\section*{Electron depletion and the charge limit in a dense dust cloud}

\subsection*{Problem and premises}

A uniform cloud of silicon nitride particles floats in a silane--ammonia plasma. Find the steady potential and charge of a particle and the density of free electrons. Find also an upper limit to the number of excess electrons per particle at given ion and particle densities.

The discharge is represented by a model with these assumed parameters: particle radius $a=50$~nm, particle density $n_d=1.0 \times 10^{8}~\mathrm{cm^{-3}}$, ion density inside the cloud $n_i=5.0 \times 10^{9}~\mathrm{cm^{-3}}$, electron temperature $kT_e=3$~eV and ion temperature $T_i=500$~K. The ions are assumed to be of one singly charged positive species, $\mathrm{SiH_3^+}$, with mass $m_i=31$~amu. All numerical results belong to this model. The electron density $n_e$ is not prescribed. The premises are:

\begin{enumerate}
\item Away from the particles, electrons and ions have Maxwellian velocity distributions. The model contains no negative ions.
\item Collection is orbital-motion limited: orbits near a particle are collisionless, and every incoming carrier that conservation of energy and angular momentum allows to reach the surface does so and is captured. The particles emit no charge.
\item The particles are equal spheres at rest. Each carries the same charge, treated as a continuous quantity and spread uniformly over its surface. The radius is small compared with the screening length and the particle spacing, so the capacitance is $4\pi\varepsilon_0a$. By Gauss's law the permittivity of the nitride does not enter.
\item The potential averaged over a region containing many particles is constant across the cloud and is taken as zero. By Poisson's equation the mean charge density then vanishes.
\end{enumerate}

SI units are used, $e>0$ is the elementary charge and $k$ is Boltzmann's constant. A particle has charge $-Ze$ and surface potential $\phi$. Define
\begin{equation}
y=-\frac{e\phi}{kT_e},\qquad
\tau=\frac{T_e}{T_i},\qquad
\mu=\sqrt{\frac{T_i m_e}{T_e m_i}},\qquad
Z_1=\frac{4\pi\varepsilon_0 a\,kT_e}{e^2}.
\label{defs}
\end{equation}
A negative particle has $y>0$ and $Z>0$. The mean speed of species $s$ is $\bar v_s=\sqrt{8kT_s/(\pi m_s)}$, so that $\mu=\bar v_i/\bar v_e$. The data give $\tau=69.6$, $\mu=5.04 \times 10^{-4}$ and $Z_1=104.2$. The condition $\mu<1$, which they satisfy, is assumed throughout.

\subsection*{A wrong attempt}

\textbf{The following attempt is wrong, and its answer is wrong.} One of its lines is faulty, and the lines after it inherit the fault.

The capacitance relates charge to potential, $-Ze=4\pi\varepsilon_0a\phi$, or
\begin{equation}
Z=Z_1y.
\tag{W1}\label{w1}
\end{equation}
A negative particle collects electrons and ions at the rates
\begin{equation}
\Gamma_e=\pi a^2n_e\bar v_e\exp(-y),\qquad
\Gamma_i=\pi a^2n_i\bar v_i\,(1+\tau y).
\tag{W2}\label{w2}
\end{equation}
``The plasma is neutral, so in the electron current we put''
\begin{equation}
n_e=n_i.
\tag{W3}\label{w3}
\end{equation}
In the steady state $\Gamma_e=\Gamma_i$. The densities cancel, and the reduced potential $y_0$ of this attempt obeys
\begin{equation}
\exp(-y_0)=\mu\,(1+\tau y_0).
\tag{W4}\label{w4}
\end{equation}
The left side falls from $1$ and the right side rises from $\mu$, so there is one positive root, $y_0=2.448$. The attempt concludes that
\begin{equation}
\phi_0=-7.34~\mathrm{V},\qquad
Z_0=Z_1y_0=255
\qquad\text{(wrong)},
\tag{W5}\label{w5}
\end{equation}
and that the charge grows in proportion to the radius, with no limit set by the densities.

\subsection*{The symptom}

Count the charges in a unit volume. According to \eqref{w5} the particles hold
\begin{equation}
Z_0n_d=2.55 \times 10^{10}~\mathrm{cm^{-3}}
\label{count}
\end{equation}
excess electrons, which is $5.10$ times the ion density. The ions are the sole positive charges of the model. To make the cloud neutral, the free electrons would need the density
\begin{equation}
n_i-Z_0n_d=-2.05 \times 10^{10}~\mathrm{cm^{-3}},
\label{negative}
\end{equation}
and a number density cannot be negative. Removing every free electron would still leave the cloud with a net negative charge.

Keeping $n_e=n_i$, as the attempt does, leaves the whole charge density $-eZ_0n_d$ uncompensated. For a slab of cloud of assumed thickness $L=1$~cm, Poisson's equation for the mean potential $V$ reads $V''=eZ_0n_d/\varepsilon_0$. Two integrations from the midplane, where $V'=0$, put the midplane below the faces by
\begin{equation}
\Delta V=\frac{eZ_0n_dL^2}{8\varepsilon_0}=5800~\mathrm{V}.
\label{slab}
\end{equation}
This is $1900$ times $kT_e/e$ and contradicts the constant mean potential of premise~4.

The fault can also be seen without numbers. Equation \eqref{w4} does not contain $n_d$. It therefore lets the bound charge $Z_0n_d$ grow without limit as particles are added, while the positive charge available to balance it stays fixed.

\subsection*{The faulty line}

The faulty line is \eqref{w3}. Neutrality applies to the sum of all charges, and the particles are a third charged species. An electron that sits on a particle counts in the charge balance but is no longer part of the gas that supplies the electron current. The line must read
\begin{equation}
n_e=n_i-Zn_d.
\label{neutral}
\end{equation}
The attempt takes $Z$ to be nonzero in \eqref{w1} and drops $Zn_d$ in \eqref{w3}. Lines \eqref{w1} and \eqref{w2} are correct, provided that $n_e$ in \eqref{w2} is the density of the electrons that remain free.

\subsection*{The mended derivation}

\paragraph{Collection rates.}
A carrier of charge $q$ and mass $m$ approaches with speed $v$ and impact parameter $b$. If it grazes the surface with speed $v_a$, the conservation laws give $vb=v_aa$ and $\tfrac12mv^2=\tfrac12mv_a^2+q\phi$. The capture cross-section $\pi b^2$ is therefore
\begin{equation}
\sigma(v)=\pi a^2\left(1-\frac{2q\phi}{mv^2}\right)
\label{sigma}
\end{equation}
where this expression is positive, and zero otherwise. With $u=mv^2/(2kT)$, the Maxwellian average of $nv\sigma$ becomes
\begin{equation}
\Gamma=\pi a^2n\bar v\int_{u_{\min}}^{\infty}\left(u-\frac{q\phi}{kT}\right)\exp(-u)\,du,
\label{average}
\end{equation}
where $u_{\min}$ is the larger of $0$ and $q\phi/(kT)$.

A particle with $\phi\ge0$ cannot be in a steady state. For it, \eqref{average} gives $\Gamma_e\ge\pi a^2n_e\bar v_e$ and $\Gamma_i\le\pi a^2n_i\bar v_i$, while \eqref{neutral} gives $n_e\ge n_i$; since $\mu<1$, it would collect more electrons than ions. Hence $y>0$. Then $q\phi/(kT)$ equals $y$ for electrons and $-\tau y$ for ions, and the two integrals are
\begin{equation}
\int_y^\infty(u-y)\exp(-u)\,du=\exp(-y),\qquad
\int_0^\infty(u+\tau y)\exp(-u)\,du=1+\tau y.
\label{integrals}
\end{equation}
This confirms \eqref{w2}.

\paragraph{Depletion and current balance.}
Insert $Z=Z_1y$ in \eqref{neutral} and divide by $n_i$:
\begin{equation}
\frac{n_e}{n_i}=1-Py,\qquad
P=\frac{Z_1n_d}{n_i}=\frac{4\pi\varepsilon_0a\,kT_e\,n_d}{e^2n_i}.
\label{depletion}
\end{equation}
The product $Py=Zn_d/n_i$ is the fraction of the negative charge that resides on the particles. With this electron density, $\Gamma_e=\Gamma_i$ gives
\begin{equation}
\boxed{\,(1-Py)\exp(-y)=\sqrt{\frac{T_im_e}{T_em_i}}\left(1+\frac{T_e}{T_i}\,y\right)}
\label{balance}
\end{equation}
Equation \eqref{w4} is the case $P=0$. The attempt has thus found the charge of a single particle in a plasma that is otherwise free of dust.

\paragraph{The charge limit.}
Multiply \eqref{balance} by $\exp(y)$ and write it as
\begin{equation}
1-Py=g(y),\qquad g(y)=\mu\,(1+\tau y)\exp(y).
\label{gform}
\end{equation}
For $y\ge0$ the left side falls from $1$, and $g$ rises without bound from $\mu<1$. There is therefore one positive root and no other. At that root $n_e/n_i=g(y)>0$, so $1-Py>0$, that is
\begin{equation}
\boxed{\,y<\frac1P,\qquad Z<\frac{Z_1}{P}=\frac{n_i}{n_d}\,}
\label{limit}
\end{equation}
The number of excess electrons per particle cannot exceed the number of ions per particle. This limit contains neither the radius, nor the temperatures, nor the ion mass.

For $P>0$ we also have $g(y)<1=g(y_0)$, so $y<y_0$: the slip overestimates the magnitude of the charge at every nonzero particle density. Differentiating \eqref{gform} at fixed $\mu$ and $\tau$ gives
\begin{equation}
\frac{dy}{dP}=-\frac{y}{P+\mu\,(1+\tau+\tau y)\exp(y)}<0.
\label{slope}
\end{equation}
Both $y$ and $n_e/n_i=g(y)$ therefore fall as $P$ rises. As $P\to\infty$, the limit \eqref{limit} forces $y\to0$, so that $n_e/n_i\to\mu$ and $Zn_d/n_i\to1-\mu$. In this limit the remaining electrons are just numerous enough for their thermal flux $n_e\bar v_e/4$ to equal that of the ions.

\paragraph{Numerical solution.}
The data give $P=2.083$, so $y<0.4800$ and $Z<50$. Equation \eqref{gform} can be solved by the iteration $y\mapsto[1-g(y)]/P$. Because $g$ increases, this map turns an upper bound on the root into a lower bound, and a positive lower bound into an upper bound. Two steps from $y=1/P$ give
\begin{equation}
0.4665<y<0.46707.
\label{bracket}
\end{equation}
The root is $y=0.4670$, and the correct answer is
\begin{equation}
\phi=-1.40~\mathrm{V},\qquad
Z=48.7,\qquad
n_e=1.35 \times 10^{8}~\mathrm{cm^{-3}}.
\label{answer}
\end{equation}
The particles carry $97.3$ per cent of the negative charge and the free electrons $2.7$ per cent. As a check, substitution in \eqref{w2} gives $\Gamma_e=7.69 \times 10^{5}~\mathrm{s^{-1}}$ and $\Gamma_i=7.69 \times 10^{5}~\mathrm{s^{-1}}$, so the currents balance in a cloud that is neutral and has a positive electron density.

\subsection*{The size of the error}

The attempt overestimates the magnitudes of the charge and of the potential by the same factor,
\begin{equation}
\frac{Z_0}{Z}=\frac{y_0}{y}=5.24.
\label{error}
\end{equation}
The charge count alone gives a lower bound on this factor: from $Z<n_i/n_d$ follows $Z_0/Z>Z_0n_d/n_i=5.10$. The unscreened Coulomb repulsion between two particles, treated as point charges at a given distance, is proportional to $Z^2$ and comes out too large by a factor of $27.5$.

The free-electron density is too large by a factor $n_i/n_e=37.1$. In the electron current this is partly offset by the excessive barrier, whose Boltzmann factor is too small by a factor $\exp(y_0-y)=7.25$. Dividing \eqref{w4} by \eqref{balance} shows that the rate at which a particle collects electrons and ions is overestimated by
\begin{equation}
\frac{n_i}{n_e}\exp[-(y_0-y)]=\frac{1+\tau y_0}{1+\tau y}=5.12.
\label{rates}
\end{equation}

The table gives the solution of \eqref{balance} for the particle density used so far and for the assumed densities $1.0 \times 10^{6}$, $1.0 \times 10^{7}$, $3.0 \times 10^{7}$ and $3.0 \times 10^{8}~\mathrm{cm^{-3}}$, with the other assumed parameters unchanged. The wrong attempt gives $Z_0=255$ and $n_e/n_i=1$ in every row.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$n_d$ ($\mathrm{cm^{-3}}$) & $P$ & $y$ & $Z$ & $n_i/n_d$ & $n_e/n_i$ & $Z_0/Z$\\
\hline
$1.0 \times 10^{6}$ & $0.0208$ & $2.41$ & $251$ & $5000$ & $0.950$ & $1.02$\\
$1.0 \times 10^{7}$ & $0.208$ & $2.06$ & $215$ & $500$ & $0.571$ & $1.19$\\
$3.0 \times 10^{7}$ & $0.625$ & $1.32$ & $137$ & $167$ & $0.175$ & $1.86$\\
$1.0 \times 10^{8}$ & $2.08$ & $0.467$ & $48.7$ & $50$ & $0.0270$ & $5.24$\\
$3.0 \times 10^{8}$ & $6.25$ & $0.159$ & $16.5$ & $16.7$ & $0.00713$ & $15.4$\\
\hline
\end{tabular}
\end{center}

By \eqref{slope} the error grows steadily with $n_d$. It reaches a chosen relative size $\delta=Z_0/Z-1$ when $y=y_\delta=y_0/(1+\delta)$, and \eqref{gform} then gives
\begin{equation}
P_\delta=\frac{1-g(y_\delta)}{y_\delta},\qquad
n_{d,\delta}=\frac{P_\delta\,n_i}{Z_1}.
\label{threshold}
\end{equation}
An overestimate of $10$ per cent is reached at $P_\delta=0.122$, or $n_{d,\delta}=5.9 \times 10^{6}~\mathrm{cm^{-3}}$. The negative density of \eqref{negative} first appears at the higher value $n_d=n_i/Z_0=2.0 \times 10^{7}~\mathrm{cm^{-3}}$, where $Z_0/Z$ is already $1.46$. An answer obtained from \eqref{w4} can thus satisfy the limit \eqref{limit} and still be too large by any factor up to this one.

The charge number $Z$ from \eqref{balance} is plotted against $n_d$, together with the wrong value $Z_0$ and the limit $n_i/n_d$, for $a=50$~nm, $n_i=5.0 \times 10^{9}~\mathrm{cm^{-3}}$ and the same temperatures and ion mass as before. It stays below both lines, approaching $Z_0$ in a dilute cloud and $n_i/n_d$ in a dense one. The vertical marks show $n_{d,\delta}$, where the overestimate is 10 per cent, and $n_i/Z_0$, where the two lines cross and the attempt begins to violate the limit.

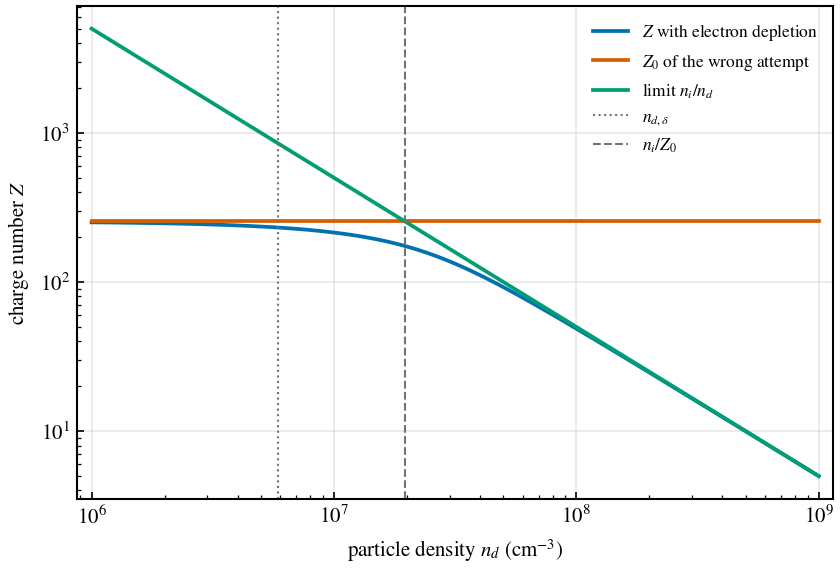

The slip also misstates how the charge changes as the particles grow. At fixed densities and temperatures, doubling the radius to $100$~nm doubles $Z_1$ and $P$ and leaves $y_0$ unchanged. The wrong attempt then doubles the charge number to $510$. Equation \eqref{balance} instead lowers the reduced potential to $y=0.237$, and $Z$ rises from $48.7$ to $49.4$, still below the limit $n_i/n_d=50$.